Friedel sum rule for Mg in Al: limits and scaling

I take a free-electron host at zero temperature with two spins, and a spherical, short-range potential for the screened impurity. Z is the impurity valence minus the host valence, so Mg (2) in Al (3) has Z = −1. Positive δ_l means attraction; for the repulsion used here, each δ_l evolves continuously from 0 as the potential is switched on.

THE COUNT
With k = k_F, a zero of the wave on a large sphere of radius L requires kL − lπ/2 + δ_l = nπ. The potential therefore adds δ_l/π states below k_F in each of the 2(2l+1) channels. Neutrality demands

Z = D, where D = (2/π) Σ (2l+1) δ_l(k_F).

SCALING
My model potential is V₀ > 0 for r < a and zero outside. From ħ²/m, k_F, a and V₀ I form two independent ratios, x = k_F a and u = V₀/E_F. Thus D = D(x,u), and neutrality selects a curve in that plane. Matching at r = a gives, with ν = l + ½, y = x√(1−u) and u < 1,

tan δ_l = [y J_ν₊₁(y) J_ν(x) − x J_ν₊₁(x) J_ν(y)] / [y J_ν₊₁(y) Y_ν(x) − x Y_ν₊₁(x) J_ν(y)].

WEAK BARRIER (u → 0, fixed x)
I expand Σ(2l+1)δ_l = Im[Tr G₀V + ½ Tr(G₀V)² + …], with G₀ = −(2m/ħ²) exp(ikR)/(4πR). Pairs of points in the ball at distance R = sa carry the overlap weight 1 − 3s/4 + s³/16, so

D = −(2/π)[u x³/3 − u² B(x) + O(u³)],
B = (x⁴/6) ∫₀² (1 − 3s/4 + s³/16) sin(2xs) ds = x³/12 + x cos(4x)/64 − sin(4x)/256.

The relative correction 3uB/x³ tends to 2ux²/5 for small x and to u/4 for large x.

STRONG BARRIER (u → ∞, fixed x)
The wave decays inside over a/(x√u), which moves the effective hard wall inward by that length:

D = H(x) − H′(x)/√u + …

Here H is the hard-wall sum: tan δ_l = J_ν(x)/Y_ν(x), or dδ_l/dx = −2/(πx[J_ν² + Y_ν²]) with δ_l(0) = 0.

Small x: δ₀ = −x and δ₁ = −x + arctan x, so H = −(2/π)(x + x³ + O(x⁵)).

Large x: the semiclassical phase is δ_l ≈ −[√(x²−ν²) − ν arccos(ν/x) + π/4] for ν < x. Integrating it with weight 2ν gives H ≈ −(4x³/(9π) + x²/2), a volume and a surface term.

CROSSOVERS
In H, the two small-x terms match at x = 1, and the two large-x terms at x = 9π/8. The leading weak law meets H at u_c = 3π|H|/(2x³), which tends to 3/x² for small x and 2/3 for large x.

NUMBERS FOR Z = −1
I assume k_F = 17.5 nm⁻¹ and a = 0.15 nm; what follows belongs to this model. Then x = 2.62, between the two hard-wall crossovers, and E_F = 11.7 eV.

Leading weak law: u = −3πZ/(2x³) = 0.261
With the B correction, u + 3Bu²/x³: 0.277
Full phase-shift sum: u = 0.281, or V₀ = 3.28 eV
Crossover at this x: u_c = 1.86

The solution lies on the weak side. Its phases for l = 0, 1, 2, 3 are −0.477, −0.242, −0.0609 and −0.00821 rad: all negative, as a missing valence electron requires of this repulsive barrier.

The weak-barrier expansion of D is plotted here against u, with and without the B correction, beside the full phase-shift sum at fixed x = 2.62. The leading law falls too steeply and so meets D = Z at too small a u, while the B correction brings the crossing close to the full solution at u = 0.281.

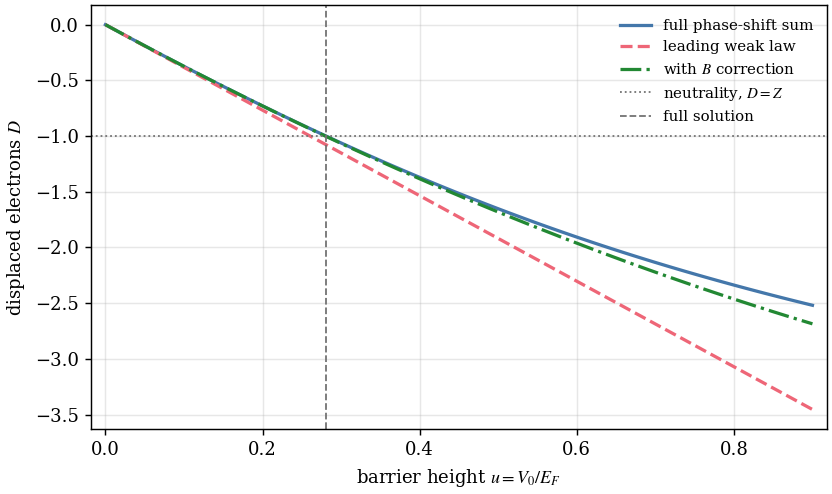

